A molecular simulation often starts from an untypical arrangement of atoms, and the quantity being recorded then drifts towards its long-run mean while it also jitters. Suppose the drift dies away as $e^{-t/\theta}$, with $t$ counted in frames. How can we read $\theta$ from a curve that mixes the two?

Take two frames a lag $k$ apart, multiply their deviations from the mean, and average over the run. This is the autocovariance $c_k$. In a single run, chance scatter would swamp its long-lag tail, so the figure shows the expected value: the average over endlessly many runs with the same drift but fresh jitter. Each run has 4000 frames and a known mean, the first $t_0$ frames are discarded, and $c_k$ is in units of the jitter's variance $\sigma^2$.

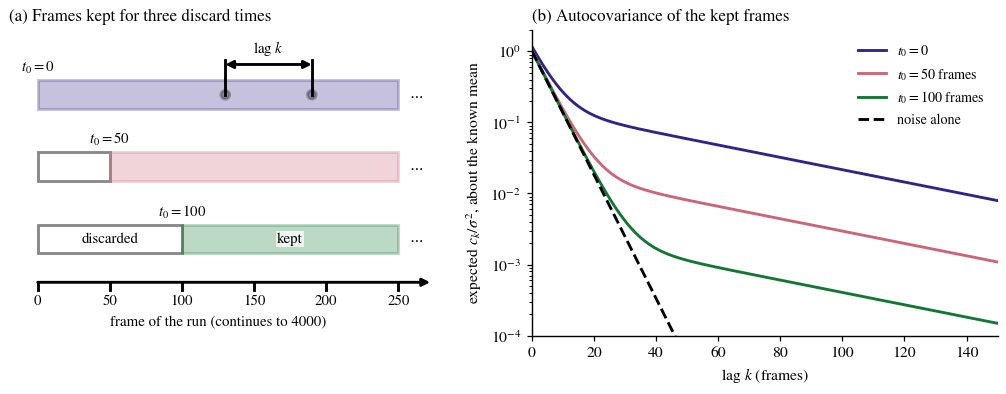

In panel (b), the dashed line for jitter alone has left the plot before lag 50. Beyond that lag the solid curves are nearly straight, and on a logarithmic axis a straight line means exponential decay. Something slow remains, but is it the drift, or a second, slower kind of jitter?

Discarding frames decides. Steady jitter is the same early or late in the run, so its tail would stay where it was. A drift contributes products of the form

$$e^{-s/\theta}\,e^{-(s+k)/\theta}=e^{-(2s+k)/\theta},$$

where $s$ is the earlier frame of the pair. Starting $t_0$ frames later shrinks both factors, while a longer lag shrinks only one. Discarding 50 frames should therefore lower the tail as much as adding 100 to the lag.

Test this with a ruler. From the right-hand end of the dark blue curve, go horizontally left until you meet the salmon one, and read the lag there. The distance travelled is the predicted 100 frames, so the tail belongs to the drift.

Its slope now gives $\theta$. Read the dark blue curve at lags 50 and 150, and call the ratio of the two heights $R$. Since $R=e^{100/\theta}$,

$$\theta=\frac{100}{\ln R}.$$

Your reading should give about 50 frames, ten times the jitter's own memory of 5 frames.